## Selective lateral undercut: how does the closing time respond?

**Setting.** A long mesa holds an n-type InGaAs sacrificial layer between InP layers at 300 K. Infrared light of wavelength $\lambda=$ 1000 nm and irradiance $E=$ 100 mW/cm$^2$ inside the layer drives the etch. The half-width shrinks from $w_0=$ 5 µm to $w_1=$ 0.5 µm.

**Model layer, assumed parameters.** Gap 0.75 eV, absorption coefficient $a=$ 10⁴ cm$^{-1}$, hole diffusion length $L=$ 2 µm, formula-unit density $N=$ 2 × 10²² cm$^{-3}$, and $z=$ 6 holes per dissolved formula unit.

**Selectivity.** The photon energy is 1.24 eV. It lies above the layer gap and below the InP gap of 1.35 eV (compiled value, Wing 2021). With sharp absorption edges, holes form in the sacrificial layer alone.

**Question.** Predict the change in etch time when, one at a time,

- A: $E$ doubles;
- B: the hole lifetime $\tau$ falls to one quarter;
- C: $w_0$ doubles, with $w_1$ fixed;
- D: $\lambda$ becomes 1250 nm, with $E$ and $a$ fixed.

### The law

Premises:

- Generation is uniform, with one hole per absorbed photon: $g=aE\lambda/(hc)$.
- Holes move by diffusion, with $L=\sqrt{D\tau}$, and none cross into InP.
- Every hole reaching an edge is used for dissolution, so $p(\pm w)=0$.
- Electron removal does not limit the etch.
- The hole profile is steady at each $w$.

From $Dp''-p/\tau+g=0$, with $x=0$ at mid-mesa,

$$p=g\tau\left[1-\frac{\cosh(x/L)}{\cosh(w/L)}\right],\qquad -Dp'(w)=gL\tanh\frac wL .$$

Each formula unit takes $z$ holes, so

$$\frac{dw}{dt}=-\frac{gL}{zN}\tanh\frac wL .$$

Separating variables and integrating gives

$$\sinh\frac{w}{L}=\sinh\frac{w_0}{L}\,e^{-gt/(zN)},\qquad t=t_s\ln\frac{\sinh(w_0/L)}{\sinh(w_1/L)},\quad t_s=\frac{zN}{g}.$$

At finite $t$, $w>0$; hence the time is counted to a finite $w_1$.

### Reasoning first

- **A: shorter, factor 1/2.** $g\propto E$, and $t\propto 1/g$.
- **B: longer, by a factor between 1 and 2.** $L$ halves. At equal $w$ the edge speed is multiplied by $1/[1+\tanh^2(w/L)]$, which lies between 1/2 and 1. Wide mesas lose more speed than narrow ones.
- **C: longer.** The added strip, from $2w_0$ to $w_0$, recedes faster than the edge does at $w_0$ but slower than $gL/(zN)$. The added time therefore lies between $t_sw_0/L$ and $t_s(w_0/L)\coth(w_0/L)$, here 59.59 s and 60.40 s.
- **D: shorter, factor $\lambda/\lambda'$**, where $\lambda'$ is the new wavelength. Equal power carries more photons. The new photon energy, 0.992 eV, still lies between the two gaps.

### Then calculation

For the reference, $t_s=$ 23.8 s. Substitution gives

| Case | Replacement in $t$ | Time (s) | Factor |
|---|---|---|---|
| Reference | none | 75.7 | 1 |
| A | $g\to2g$ | 37.9 | 0.500 |
| B | $L\to L/2$ | 118 | 1.56 |
| C | $w_0\to2w_0$ | 135 | 1.79 |
| D | $g\to g\lambda'/\lambda$ | 60.6 | 0.800 |

The added time in C is $t_s\ln[2\cosh(w_0/L)]=$ 59.75 s, inside the predicted bounds. All four signs and sizes agree with the reasoning.

The edge recedes almost steadily while the mesa is wide and slows as it narrows, reaching $w_1$ first in case A, then in D, the reference, B and C. The curves show the half-width $w$ against time for the reference, with $E=$ 100 mW/cm$^2$, $\lambda=$ 1000 nm, $L=$ 2 µm and $w_0=$ 5 µm, and for the four cases, each with its single change. The values of $a$, $N$ and $z$ are the same throughout, and the horizontal line marks $w_1=$ 0.5 µm.

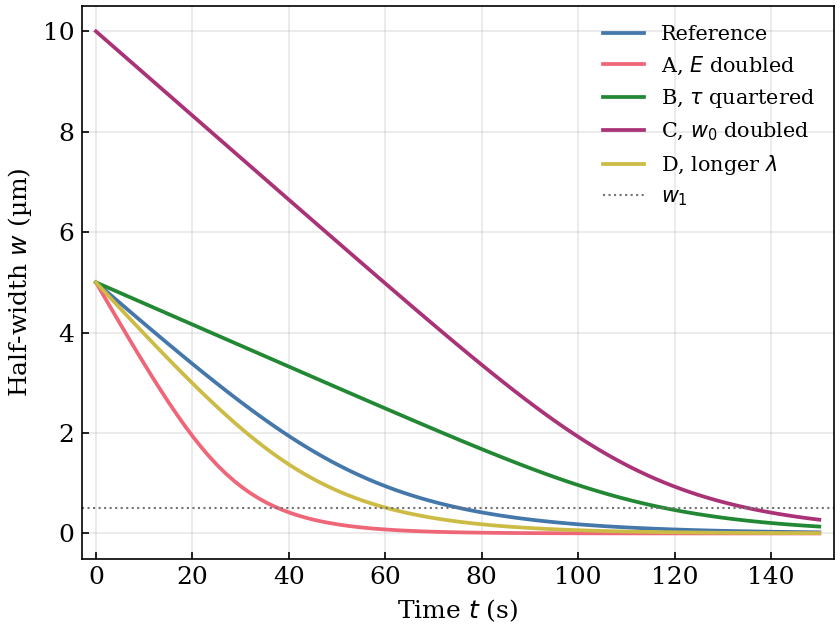

